# The smallest conducting radius of a doped wire with a pinned surface

A long cylindrical wire with a uniform density $N$ of ionised donors and a surface band bending $\phi$ keeps a conducting core, in the full-depletion approximation, if and only if its radius $R$ exceeds

$$R_c=2\sqrt{\frac{\varepsilon\phi}{qN}}.\tag{1}$$

Units are SI, $q>0$ is the elementary charge, $\phi>0$ is in volts, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the absolute static permittivity of the wire. A conducting core means a region of nonzero cross-section that holds conduction electrons in equilibrium.

## Comments on the statement

**The wire.** We take an infinitely long circular cylinder in which every quantity depends on the distance $r$ from the axis and on no other coordinate. The donors are singly ionised and are smeared into a continuum. There are no holes and no acceptors. With an electron density $n(r)\ge 0$, the charge density inside is $q(N-n)$.

**Where the missing electrons are.** Electrons that leave the interior occupy surface states at $r=R$. They form a uniform sheet of $N_s$ electrons per unit area, and the wire as a whole is neutral. There is no electrode and no charge outside.

**What is pinned.** In equilibrium the Fermi level $E_F$ is the same everywhere. Pinning means that its distance from the conduction band edge at the surface, $E_c(R)-E_F$, has a fixed value whatever charge the surface states hold. Let $\xi$ be the value of $E_c-E_F$ in neutral material of the same doping, and define

$$u(r)=\frac{E_c(r)-E_F-\xi}{q}.$$

Then $u=0$ in neutral material, and pinning is the boundary condition $u(R)=\phi$. This condition defines $\phi$ even for a wire that has no neutral region.

**The sign of $u$.** An electron has potential energy $-qV$ in an electrostatic potential $V$, so $u=-V+\text{const}$. The radial field is therefore $E_r=-dV/dr=+du/dr$. A positive space charge gives an outward field and a band edge that rises towards the surface.

## First derivation: Gauss's law with a free boundary

**The charge profile is laid down first.** In this route, full depletion means that a core $r<a$ is neutral, with $n=N$ and $u=0$, and that the shell $a<r<R$ contains no electrons. The radius $a$ is unknown. The task is to find the wires for which a solution with $a>0$ exists.

**The field follows from the enclosed charge.** A coaxial cylinder of radius $r$ in the shell encloses the charge $qN\pi(r^2-a^2)$ per unit length. By symmetry its flux passes through the curved wall, of area $2\pi r$ per unit length. Gauss's law gives

$$\frac{du}{dr}=E_r=\frac{qN}{2\varepsilon}\,\frac{r^2-a^2}{r},\qquad a\le r<R.\tag{2}$$

The field vanishes at $r=a$ and joins the zero field of the core, because the core boundary carries no sheet charge. A cylinder drawn outside the wire encloses no net charge, so the outer field is zero and the permittivity of the surroundings does not enter.

**One integration gives the band edge.** Integrating (2) from $a$, where $u=0$, yields

$$u(r)=\frac{qN}{4\varepsilon}\left[r^2-a^2-2a^2\ln\frac{r}{a}\right].\tag{3}$$

The term $r^2-a^2$ is what a cylinder filled with bare donors would give. The logarithm is the contribution of the core electrons, which act on the shell as a negative line charge on the axis. Since (2) is positive for $r>a$, we have $u>0$ throughout the shell, consistent with its being empty of electrons.

**Pinning fixes the free boundary.** Let $x=a^2/R^2$ be the fraction of the cross-section that conducts. Then $-2a^2\ln(R/a)=R^2x\ln x$, and the condition $u(R)=\phi$ becomes

$$g(x)=b,\qquad g(x)\equiv 1-x+x\ln x,\qquad b\equiv\frac{4\varepsilon\phi}{qNR^2}.\tag{4}$$

All the data of the wire enter through the single pure number $b$.

**Why there is a threshold.** The derivative $g'(x)=\ln x$ is negative for $0<x<1$. At the ends of this interval, $g(1)=0$ and $g\to1$ as $x\to0$, because $x\ln x\to0$. Thus $g$ falls monotonically from 1 to 0. Equation (4) has one root in the interval when $0<b<1$ and none when $b\ge1$. The condition $b<1$ reads

$$R^2>\frac{4\varepsilon\phi}{qN},$$

which is $R>R_c$ with $R_c$ given by (1). It follows that $b=(R_c/R)^2$.

**What happens below the threshold.** For $R\le R_c$ there is no neutral core, so the condition $u=0$ on the axis is dropped. Equation (2) holds with $a=0$, and integration inward from the pinned surface gives

$$u(r)=\phi-\frac{qN}{4\varepsilon}\left(R^2-r^2\right),\qquad u(0)=\phi\left(1-\frac{R^2}{R_c^2}\right).\tag{5}$$

The bending between axis and surface is now $\phi R^2/R_c^2$. The remainder of $\phi$ lifts the band edge on the axis above its neutral position. At $R=R_c$ this lift is zero: the donors of the whole cross-section supply the bending $\phi$, with none to spare.

**Why $R_c$ is not the planar depletion width.** Under a flat surface, Gauss's law gives the field $qNz/\varepsilon$ at a distance $z$ from the edge of the neutral region. A layer of width $W$ then supports the bending $qNW^2/2\varepsilon$, so

$$W=\sqrt{\frac{2\varepsilon\phi}{qN}},\qquad R_c=\sqrt2\,W.\tag{6}$$

With $z=r-a$, the cylindrical field (2) equals the planar field multiplied by $(r+a)/2r$. This factor is less than 1 throughout the shell, so the shell must be thicker than $W$ to support the same $\phi$. At $a=0$ the factor is $1/2$, which accounts for the $\sqrt2$ in (6). A wire with $W<R\le R_c$ is therefore empty, although subtracting $W$ from its radius would leave a core.

## Second derivation: the minimum of the free energy

**No profile is laid down.** We now let the electrons take any bounded radial distribution $n\ge0$ and look for the one of lowest free energy per unit length. The total number of electrons, interior plus surface, is fixed by neutrality. It is convenient to use the area coordinate $s=r^2/R^2$, the filling $f(s)=n/N$, and the donor charge per unit length $\Lambda=qN\pi R^2$. A thin shell $ds$ then carries the net charge $\Lambda(1-f)\,ds$ per unit length.

**What drives electrons to the surface.** In this route, full depletion means that an interior electron has the free energy $E_c-\xi$ whatever the local density. Pinning means that a surface electron has the free energy $E_c-\xi-q\phi$ whatever the filling of the surface states. In both expressions $E_c$ is the local band edge, whose electrostatic shift is counted separately in the Coulomb energy $U$. Each transfer to the surface thus gains $q\phi$, and the free energy per unit length, measured from the state with $f=1$ everywhere, is

$$\mathcal F=U-\phi\Lambda\int_0^1(1-f)\,ds.\tag{7}$$

**The Coulomb energy of two shells.** Two parallel line charges $\lambda_1$ and $\lambda_2$ at a distance $l$ in a uniform dielectric have the interaction energy $-(\lambda_1\lambda_2/2\pi\varepsilon)\ln(l/l_0)$ per unit length, where $l_0$ is an arbitrary reference length. For lines on coaxial shells with the larger radius $r_>$ and the smaller radius $r_<$, the distance is $l=r_>|1-\tau e^{i\theta}|$, with $\tau=r_</r_>$ and $\theta$ the angle between them. For $\tau<1$,

$$\ln\left|1-\tau e^{i\theta}\right|=-\sum_{k=1}^{\infty}\frac{\tau^k\cos k\theta}{k},$$

and each term averages to zero over $\theta$. Two shells therefore interact with the energy $-(\lambda_1\lambda_2/2\pi\varepsilon)\ln(r_>/l_0)$. The case of equal radii follows by continuity.

**Why a uniform dielectric may be used.** By the same average, the potential at a point outside all the shells is proportional to their total charge, which is zero. With no field outside, there is nothing to polarise the surroundings. The solution for a uniform dielectric thus meets the interface conditions for any outer permittivity.

**The reference length drops out.** Pair each shell with the opposite charge that it has placed on the surface. Two such neutral pairs interact through four terms: shell with shell, each shell with the surface charge of the other, and surface charge with surface charge. Their sum is

$$-\frac{\lambda_1\lambda_2}{2\pi\varepsilon}\left[\ln\frac{r_>}{l_0}-2\ln\frac{R}{l_0}+\ln\frac{R}{l_0}\right]=-\frac{\lambda_1\lambda_2}{4\pi\varepsilon}\ln\max(s,s').$$

We add up all pairs, with a factor $1/2$ against double counting, and set $\mathcal F_0=\Lambda^2/4\pi\varepsilon$:

$$U=-\frac{\mathcal F_0}{2}\int_0^1\!\!\int_0^1[1-f(s)]\,[1-f(s')]\,\ln\max(s,s')\,ds\,ds'.\tag{8}$$

**The double integral is a sum of squares.** Write $-\ln\max(s,s')$ as the integral of $dt/t$ from $\max(s,s')$ to 1 and do the $t$ integration last. At fixed $t$, both $s$ and $s'$ run from 0 to $t$. With the cumulative filling $M(t)=\int_0^t f\,ds$ this gives

$$U=\frac{\mathcal F_0}{2}\int_0^1\frac{[t-M(t)]^2}{t}\,dt.$$

The coefficient of the second term of (7), divided by $\mathcal F_0$, is $\phi\Lambda/\mathcal F_0=4\varepsilon\phi/(qNR^2)$. This is the number called $b$ above, which here compares the gain at the surface with the Coulomb cost.

**Measure the energy from the empty wire.** For $f=0$ we have $M=0$ and $\mathcal F/\mathcal F_0=\tfrac14-b$. Let $\Gamma[f]$ be the excess of $\mathcal F/\mathcal F_0$ over this value. Expanding the square and using $\int_0^1M\,dt=\int_0^1(1-s)f\,ds$, we obtain

$$\Gamma[f]=\int_0^1(b-1+s)\,f(s)\,ds+\frac12\int_0^1\frac{M(t)^2}{t}\,dt.\tag{9}$$

The first term is the cost of returning electrons from the surface to an otherwise empty wire. Its weight $b-1+s$ is smallest on the axis. The second term is the repulsion among the returned electrons, and it cannot be negative.

**For $b\ge1$ the wire stays empty.** The weight $b-1+s$ is then positive for all $s>0$. Since $f\ge0$, any distribution that contains electrons has $\Gamma>0$, and the empty wire is the minimum.

**For $b<1$ it does not.** One distribution with $\Gamma<0$ suffices to show this. Try $f=1$ for $s<x$ and $f=0$ beyond, so that $M(t)=\min(t,x)$. Equation (9) gives

$$\Gamma(x)=(b-1)x+\frac34x^2-\frac12x^2\ln x.\tag{10}$$

As $x\to0$, $\Gamma(x)/x\to b-1$, which is negative. A sufficiently thin core thus has a lower free energy than the empty wire. Electrons are present in equilibrium if and only if $b<1$, that is, $R>2\sqrt{\varepsilon\phi/qN}$. This is (1) again.

**The best step is the best of all profiles.** Differentiating (10) gives

$$\frac{d\Gamma}{dx}=b-(1-x+x\ln x).$$

For $0<b<1$ this derivative rises from $b-1$ at $x=0$ to $b$ at $x=1$, since $d^2\Gamma/dx^2=-\ln x>0$. It has one zero, whose condition coincides with (4). Call the step at this zero $f_*$, and write any other distribution as $f=f_*+h$, with $H(t)=\int_0^th\,ds$. Because (9) is quadratic, its expansion ends at second order:

$$\Gamma[f]-\Gamma[f_*]=\int_0^1w(s)\,h(s)\,ds+\frac12\int_0^1\frac{H(t)^2}{t}\,dt,\tag{11}$$

$$w(s)=b-1+s+\int_s^1\frac{\min(t,x)}{t}\,dt.$$

Doing the integral and inserting $b=1-x+x\ln x$ gives

$$w(s)=\begin{cases}0,&s\le x,\\[2pt] s-x-x\ln(s/x),&s>x.\end{cases}\tag{12}$$

Outside the core $w$ is positive, because it starts from zero and has the slope $1-x/s>0$. There $h\ge0$, since $f_*=0$ and $f$ cannot be negative. The first term of (11) is therefore not negative, and the second is positive for any redistribution of the electrons. The neutral core with a sharp edge is the unique minimum.

**Where the two routes meet.** By (11), moving one electron from the surface to the position $s$ costs the energy $q\mathcal F_0w/\Lambda=q\,(qNR^2/4\varepsilon)\,w$. With (12), $s=r^2/R^2$ and $x=a^2/R^2$, this equals $qu(r)$ of (3). The local lift of the band edge in the first route is the cost of one more electron in the second.

## Comments on the size of the result

**A model of silicon-doped GaAs.** We take $\phi=$ 0.6 V and the compiled static dielectric constant of GaAs at 300 K, $\varepsilon_r=$ 12.87 (Rakita 2019). The static value applies because the charges are at rest. Each silicon atom is taken to be an ionised donor. The densities below are assumed values, with $\phi$ held the same for all of them, so the results are those of the model.

**The threshold and the charge it requires.** Neutrality reads $2\pi RN_s=N\pi(R^2-a^2)$. At the threshold, where $a=0$, the surface must hold $N_s=NR_c/2=\sqrt{\varepsilon\phi N/q}$ electrons per unit area. Together with (1) and (6) this gives:

| Assumed $N$ (cm⁻³) | $W$ (nm) | $R_c$ (nm) | $N_s$ at $R_c$ (cm⁻²) |
|---|---|---|---|
| 1.0 × 10¹⁷ | 92.4 | 131 | 6.53 × 10¹¹ |
| 1.0 × 10¹⁸ | 29.2 | 41.3 | 2.07 × 10¹² |
| 5.0 × 10¹⁸ | 13.1 | 18.5 | 4.62 × 10¹² |

**The same condition as a doping requirement.** At a fixed radius, $b<1$ means $N>4\varepsilon\phi/(qR^2)$. Halving the radius quadruples the required density. For $R=$ 25 nm the density must exceed 2.73 × 10¹⁸ cm⁻³.

**How the core opens above the threshold.** For the assumed $N=$ 1.0 × 10¹⁸ cm⁻³, the roots of (4) are:

| $R$ (nm) | $b$ | $x$ | $a$ (nm) | $R-a$ (nm) |
|---|---|---|---|---|
| 45 | 0.843 | 0.0364 | 8.59 | 36.4 |
| 60 | 0.474 | 0.202 | 27.0 | 33.0 |
| 100 | 0.171 | 0.476 | 69.0 | 31.0 |

The shell thins as the wire thickens, and in each row it remains thicker than $W=$ 29.2 nm. The number of conduction electrons per unit length is $xN\pi R^2$. In the first row, 3.64 percent of the donated electrons remain in the interior.

The core radius $a$ stays at zero up to $R_c=$ 41.3 nm and then rises steeply, whereas the planar estimate $R-W$ would open a core already at $W=$ 29.2 nm. Both are plotted against the wire radius for $N=$ 1.0 × 10¹⁸ cm⁻³ and $\phi=$ 0.6 V. As the wire thickens, the root of (4) approaches the planar estimate from below.

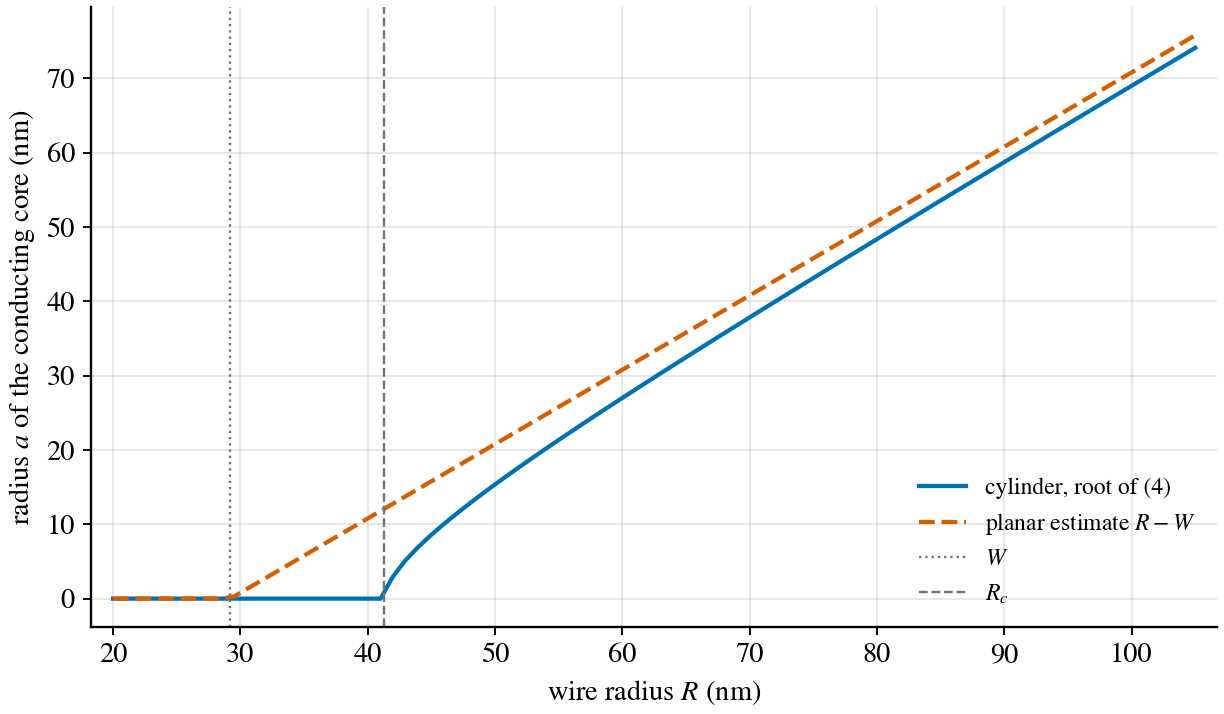

## What each route assumes

**Premises common to both.** Both routes use an infinite circular cylinder with axial symmetry, a uniform continuum of ionised donors, a uniform permittivity, overall neutrality, equilibrium and rigid pinning. Both treat the electrons as a local density with no confinement energy. Both rest on classical electrostatics, in the form of Gauss's law in one and of the pair interaction in the other. Neither uses a result of the other to reach (1).

**Premises of the first route.** It assumes the shape of the solution: one neutral core centred on the axis, an empty shell, and a sharp boundary without sheet charge. Pinning enters as a boundary value of $u$. The threshold appears as the radius at which equation (4) ceases to have a root. Uniqueness is established within the family of step profiles.

**Premises of the second route.** It assumes that equilibrium minimises the free energy, and that the non-electrostatic free energy per electron is independent of filling, both in the interior and at the surface. Pinning enters as the fixed gain $q\phi$ per transferred electron. The constraint on the profile is $n\ge0$, and the neutrality of the core and its sharp edge are derived. The threshold appears as the radius above which the empty wire can lower its free energy by taking electrons back.

**What rigid pinning contributes.** Replace it by a constant density $D$ of surface states per unit area and energy, with $\phi$ now the value of $u(R)$ for an uncharged surface. Holding $N_s$ electrons raises the Fermi level among these states by $N_s/D$, so $u(R)=\phi-N_s/(qD)$. At the threshold, $u(R)=qNR^2/4\varepsilon$ and $N_s=NR/2$, which gives $R^2+2L_sR=R_c^2$ with $L_s=\varepsilon/(q^2D)$. The positive root is

$$R_c'=\sqrt{R_c^2+L_s^2}-L_s.\tag{13}$$

Equation (1) is the limit $L_s/R_c\to0$. For an assumed $D=$ 1.0 × 10¹³ cm⁻² eV⁻¹ and $N=$ 1.0 × 10¹⁸ cm⁻³, the model has $L_s=$ 7.11 nm, and the threshold falls from 41.3 nm to 34.8 nm.

**What full depletion contributes.** Keep rigid pinning, but let the electrons obey Boltzmann statistics at a temperature $T$, so that $n=N\exp(-qu/k_BT)$, with $k_B$ the Boltzmann constant. The density is then positive at every radius, so the strict emptiness below $R_c$ is a consequence of the full-depletion premise. The radius $R_c$ still controls a bound. Since $n\ge0$, Gauss's law gives $du/dr\le qNr/2\varepsilon$, and integration inward from the surface gives $u(r)\ge\phi(1-R^2/R_c^2)$ at every $r$. For $R<R_c$ it follows that

$$\frac{n(r)}{N}\le\exp\left[-\frac{q\phi}{k_BT}\left(1-\frac{R^2}{R_c^2}\right)\right].\tag{14}$$

At $T=$ 300 K, $\phi=$ 0.6 V and $R/R_c=$ 0.8, the electron density is nowhere greater than 2.4 × 10⁻⁴ times the donor density.